\section*{Loop and tadpole frequency shifts, applied to the $A_{1g}$ mode of bismuth}

Anharmonic forces shift a phonon frequency even when the phonon cannot decay. Two static diagrams contribute to the shift. The loop closes two legs of a quartic vertex on each other. The tadpole moves the atoms to new mean positions, and the moved atoms present a different force constant. The problems below derive both terms and evaluate them for a model of a bismuth contact layer.

\textbf{Conventions.} A label $\lambda$ stands for wavevector and branch, and $-\lambda$ has the opposite wavevector. With $A_\lambda=a_\lambda+a^\dagger_{-\lambda}$ the Hamiltonian is
\begin{equation}
H=\sum_\lambda\hbar\omega_\lambda\left(a^\dagger_\lambda a_\lambda+\tfrac12\right)
+\sum_{123}V_3(1,2,3)A_1A_2A_3+\sum_{1234}V_4(1,2,3,4)A_1A_2A_3A_4 .
\end{equation}
The sums run over all labels independently, without factors $1/3!$ or $1/4!$. $V_3$ and $V_4$ are energies, symmetric in their arguments. The shifted frequency is $\omega_j+\Delta_j$. Shifts are kept to first order in $V_4$ and second order in $V_3$. The lattice constants are held fixed, and mode $j$ shares its wavevector with no other mode of the same symmetry.

\subsection*{Problem 1. What does a static quadratic term do?}

Add $\sum_\lambda K_\lambda A_\lambda A_{-\lambda}$ to the harmonic Hamiltonian, with real $K_\lambda=K_{-\lambda}$. Find the new frequency, and find the thermal average of $A_\lambda A_{-\lambda}$.

\textbf{Solution.} Take first a mode with $-\lambda=\lambda$. Define $P=-i(a-a^\dagger)$, so that $[A,P]=2i$ and
\begin{equation}
H=\frac{\hbar\omega}{4}\left(A^2+P^2\right)+KA^2 .
\end{equation}
The equations of motion are $\dot A=\omega P$ and $\dot P=-[\omega+(4/\hbar)K]A$. Hence
\begin{equation}
\Omega^2=\omega^2+\frac{4\omega K}{\hbar},\qquad
\Delta=\frac{2}{\hbar}K\quad\text{to first order in }K .
\end{equation}
For a pair $\pm\lambda$, write $A_{\pm\lambda}=(X\pm iY)/\sqrt2$ with two real oscillators $X$ and $Y$. The two terms of the sum add up to $K(A_\lambda A_{-\lambda}+A_{-\lambda}A_\lambda)=K(X^2+Y^2)$, so each oscillator has the same shift $(2/\hbar)K$.

In the harmonic thermal state, terms with two creation or two annihilation operators average to zero. What remains is
\begin{equation}
\langle A_\lambda A_{-\lambda}\rangle=2n_\lambda+1=\coth\frac{\hbar\omega_\lambda}{2k_BT},
\end{equation}
where $n_\lambda$ is the Bose occupation. For $K>-\hbar\omega/4$ the frequency $\Omega$ is real, so a static term of this kind shifts the line and gives it no width.

\subsection*{Problem 2. The loop}

Close two legs of $V_4$ and obtain the frequency shift. Check it on one oscillator at any temperature.

\textbf{Solution.} The closed pair can be chosen from four legs in six ways. Replacing it by its thermal average leaves a quadratic term with
\begin{equation}
K_j=6\sum_1V_4(j,-j,1,-1)(2n_1+1).
\end{equation}
Problem 1 turns this into
\begin{equation}
\Delta_{\rm loop}=\frac{12}{\hbar}\sum_1V_4(j,-j,1,-1)(2n_1+1).
\end{equation}

For the check, take one oscillator with perturbation $V_{4}A^4$. First-order perturbation theory uses $\langle n|A^4|n\rangle=6n^2+6n+3$. The line $n\to n+1$ therefore moves by $12V_4(n+1)/\hbar$. In the linear response of $A$ this line has weight $(n+1)(p_n-p_{n+1})$, where $p_n$ is the Boltzmann probability. These weights sum to 1. The weighted mean shift is
\begin{equation}
\frac{12V_4}{\hbar}\sum_n(n+1)^2(p_n-p_{n+1})
=\frac{12V_4}{\hbar}\sum_np_n\left[(n+1)^2-n^2\right]
=\frac{12V_4}{\hbar}(2\bar n+1),
\end{equation}
with $\bar n$ the mean occupation. This is the loop formula for one mode.

\subsection*{Problem 3. The tadpole}

Find the mean displacement that $V_3$ produces, and from it the frequency shift. Which modes can be displaced?

\textbf{Solution.} Consider a zone-centre mode $m$ with real $A_m$. In equilibrium the mean of $\dot P_m$ vanishes:
\begin{equation}
\omega_m\langle A_m\rangle+\frac{2}{\hbar}F_m=0,\qquad
F_m=3\sum_1V_3(m,1,-1)(2n_1+1).
\end{equation}
The factor 3 counts the choices of the leg that belongs to $m$, and the average over the other two legs is taken in the harmonic state. Thus
\begin{equation}
\langle A_m\rangle=-\frac{6}{\hbar\omega_m}\sum_1V_3(m,1,-1)(2n_1+1).
\end{equation}

Now put this mean value on one leg of a second cubic vertex. Three choices of leg give $K_j=3\sum_mV_3(j,-j,m)\langle A_m\rangle$. With $\Delta=(2/\hbar)K$,
\begin{equation}
\Delta_{\rm tad}=-\frac{36}{\hbar^2}\sum_m\sum_1
\frac{V_3(j,-j,m)\,V_3(m,1,-1)}{\omega_m}(2n_1+1).
\end{equation}

Translation symmetry requires the wavevectors at a vertex to add up to zero or a reciprocal-lattice vector. Since those of $1$ and $-1$ cancel, $m$ lies at the zone centre. The harmonic thermal state has the full symmetry of the crystal, so the linear term $\sum_mF_mA_m$ must be invariant too. This leaves the totally symmetric modes. Rigid translations change no interatomic distance, so their $F_m$ vanishes and they are left out of the sum.

There is a useful second reading. A frozen displacement $A_m$ changes each mode frequency with slope
\begin{equation}
\hbar\,\frac{\partial\omega_\lambda}{\partial A_m}=6V_3(\lambda,-\lambda,m).
\end{equation}
The harmonic free energy of mode 1 is $k_BT\ln[2\sinh(\hbar\omega_1/2k_BT)]$. Its derivative with respect to $A_m$ is $3V_3(m,1,-1)(2n_1+1)$, which is the contribution of mode 1 to $F_m$. The tadpole is therefore the frequency slope times the displacement that the harmonic free energy drives:
\begin{equation}
\Delta_{\rm tad}=\sum_m\frac{\partial\omega_j}{\partial A_m}\langle A_m\rangle .
\end{equation}

\subsection*{Problem 4. Does the counting agree with perturbation theory?}

For one oscillator with perturbation $V_{3}A^3$ at $T=0$, compute the second-order shift of $E_1-E_0$. Separate the tadpole from the bubble, the diagram in which two phonon lines join two cubic vertices.

\textbf{Solution.} Put all creation operators to the left:
\begin{equation}
A^3=B+C,\qquad B=a^{\dagger3}+3a^{\dagger2}a+3a^\dagger a^2+a^3,\qquad C=3(a+a^\dagger) .
\end{equation}
The term $C$ is a vertex with two legs closed on each other, and $B$ is a vertex without such a closure. Second-order perturbation theory then has three parts.

\emph{Both vertices closed.} A linear force moves every level of a harmonic oscillator by the same energy. The contribution to $E_1-E_0$ is zero.

\emph{One vertex closed.} For $n=1$ the state $|2\rangle$ contributes, with $\langle2|B|1\rangle=3\sqrt2$ and $\langle2|C|1\rangle=3\sqrt2$. The two orders of the vertices give
\begin{equation}
-\frac{2(3\sqrt2)(3\sqrt2)V_3^2}{\hbar\omega}=-\frac{36V_3^2}{\hbar\omega}.
\end{equation}
The corresponding term for $n=0$ vanishes because $\langle1|B|0\rangle=0$. This part is the tadpole.

\emph{No vertex closed.} For $n=1$ the states $|2\rangle$ and $|4\rangle$ give $-18-24/3=-26$ in units of $V_3^2/\hbar\omega$. For $n=0$ the state $|3\rangle$ gives $-6/3=-2$. The difference, $-24$, is the bubble.

The complete second-order shift is
\begin{equation}
\Delta_{\rm tad}+\Delta_{\rm bubble}
=-\frac{(36+24)V_3^2}{\hbar^2\omega}=-\frac{60V_3^2}{\hbar^2\omega}.
\end{equation}
In this example the tadpole supplies three fifths of the cubic shift, so a calculation with the bubble alone misses the larger part.

\subsection*{Problem 5. Which tadpole modes does bismuth have?}

The A7 structure has two atoms per primitive cell. They lie on a threefold axis at heights $\pm zc$ from an inversion centre, and mirror planes contain the axis. Here $c$ is the hexagonal lattice constant. Find the totally symmetric zone-centre modes, and relate $A_m$ to the atomic displacement.

\textbf{Solution.} Let the atoms move by $\mathbf u_1$ and $\mathbf u_2$. Inversion exchanges the atoms and reverses the vectors. The sum $\mathbf u_1+\mathbf u_2$ changes sign, while the difference $\mathbf u_1-\mathbf u_2$ does not. The threefold rotation turns the in-plane part of the difference, so that part is not invariant. The axial part survives both the rotation and the mirrors. One totally symmetric mode remains: the $A_{1g}$ mode, in which the two atoms move oppositely along the axis. The sum over $m$ has a single term, and for $j=A_{1g}$ the displaced mode is the observed mode itself.

Let both atoms move outward from the inversion centre by $\delta$. In a crystal of $N$ cells with atomic mass $M$, the kinetic energy is $NM\dot\delta^2$, so the effective mass is $2NM$. With $\omega_A$ the $A_{1g}$ frequency,
\begin{equation}
\delta=\sqrt{\frac{\hbar}{4NM\omega_A}}\,A_m
=\delta_0\frac{A_m}{\sqrt N},\qquad
\delta_0=\frac{\hbar}{2\sqrt{M\hbar\omega_A}} .
\end{equation}
The internal coordinate $z$ changes by $\delta/c$.

\subsection*{Problem 6. The static shift in a bismuth contact layer}

Evaluate the loop, the tadpole and the mean displacement for the $A_{1g}$ mode at 100, 300 and 400~K, and compare with the limit $T=0$. Treat the layer as a large crystal with fixed lattice constants.

\textbf{Model.} Two atoms per cell give three acoustic and three optical branches. All modes of a branch share one energy, assumed to be 6~meV for the acoustic branches and 12~meV for the optical ones, $A_{1g}$ included. For $N$ cells the optical couplings are $V_3(m,1,-1)=g/\sqrt N$ and $V_4(j,-j,1,-1)=f/N$, with assumed values $g=$ −0.06~meV and $f=$ 0.0004~meV. The acoustic couplings are assumed to be half as large. The coefficient $V_3(j,-j,m)$ is also $g/\sqrt N$. A negative $g$ means that an outward displacement lowers the mode frequencies.

\textbf{Solution.} The sum over modes gives $N$ times a sum over branches. The powers of $N$ cancel, and one thermal factor governs all three quantities:
\begin{equation}
S(T)=3\left[\tfrac12\coth\frac{\hbar\omega_{\rm ac}}{2k_BT}
+\coth\frac{\hbar\omega_A}{2k_BT}\right],
\end{equation}
\begin{equation}
\hbar\Delta_{\rm loop}=12fS,\qquad
\hbar\Delta_{\rm tad}=-\frac{36g^2}{\hbar\omega_A}S,\qquad
\langle\delta\rangle=-\frac{6g\,\delta_0}{\hbar\omega_A}S .
\end{equation}
With $M=$ 208.98~amu the length scale is $\delta_0=$ 0.0204~\AA. The model then gives the following values.

\begin{center}
\begin{tabular}{cccccc}
$T$ (K) & $S$ & $\hbar\Delta_{\rm loop}$ (meV) & $\hbar\Delta_{\rm tad}$ (meV) & sum (meV) & $\langle\delta\rangle$ (\AA)\\
\hline
0 & 4.50 & 0.0216 & −0.0486 & −0.0270 & 0.00276\\
100 & 9.46 & 0.0454 & −0.102 & −0.0568 & 0.00580\\
300 & 26.1 & 0.125 & −0.282 & −0.157 & 0.0160\\
400 & 34.7 & 0.166 & −0.375 & −0.208 & 0.0212
\end{tabular}
\end{center}

The row for $T=0$ is not zero: zero-point motion already displaces the atoms and shifts the frequency. A comparison of two temperatures therefore uses differences between rows. From $T=0$ to 300~K the static shift of the model changes by −0.130~meV.

The frequency slope provides a check that needs no sum over diagrams. The $A_{1g}$ energy changes by $6g/\delta_0=$ −17.6~meV/\AA. Multiplying by $\langle\delta\rangle$ at 300~K returns the tadpole entry, −0.282~meV.

To express the displacement as a structural parameter, use the compiled low-temperature value $c=$ 11.796~\AA{} (Cucka--Barrett, listed by Arnaud 2016). Between $T=0$ and 300~K the model's $z$ rises by 0.00112.

The two static terms have opposite signs, and their ratio is
\begin{equation}
\frac{\Delta_{\rm loop}}{|\Delta_{\rm tad}|}=\frac{f\hbar\omega_A}{3g^2},
\end{equation}
which equals 0.444 at every temperature. The temperature drops out because acoustic and optical couplings have the same proportion in both vertices. In such a model a temperature scan of the static shift fixes the sum of the two terms but cannot separate them. The mean displacement can, because it depends on $g$ and not on $f$.

At high temperature $\coth x\to1/x$, and $S$ becomes proportional to $T$. From 300 to 400~K this classical law predicts a change of −0.0517~meV in the static shift, and the full expression gives −0.0513~meV. These values contain the loop and the tadpole at fixed lattice constants. The total shift at fixed lattice constants, to the order used here, also requires the bubble.

The upward loop shift and the larger downward tadpole shift both level off at low temperature, while on heating their sum approaches the straight line of the classical law. The curves show $\hbar\Delta_{\rm loop}$, $\hbar\Delta_{\rm tad}$ and their sum against temperature, with the optical couplings $g=$ −0.06~meV and $f=$ 0.0004~meV, the acoustic couplings half as large, and the branch energies held at 6 and 12~meV.

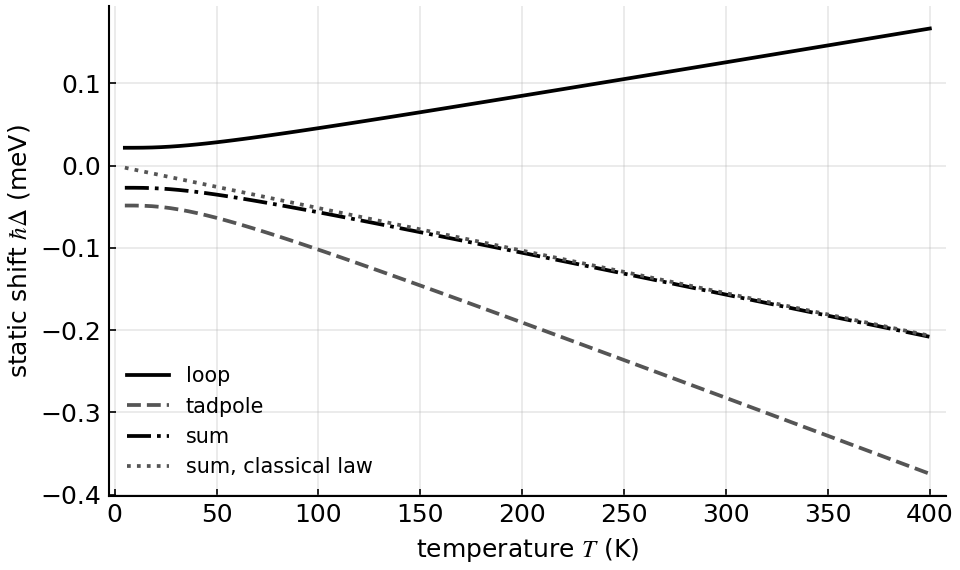

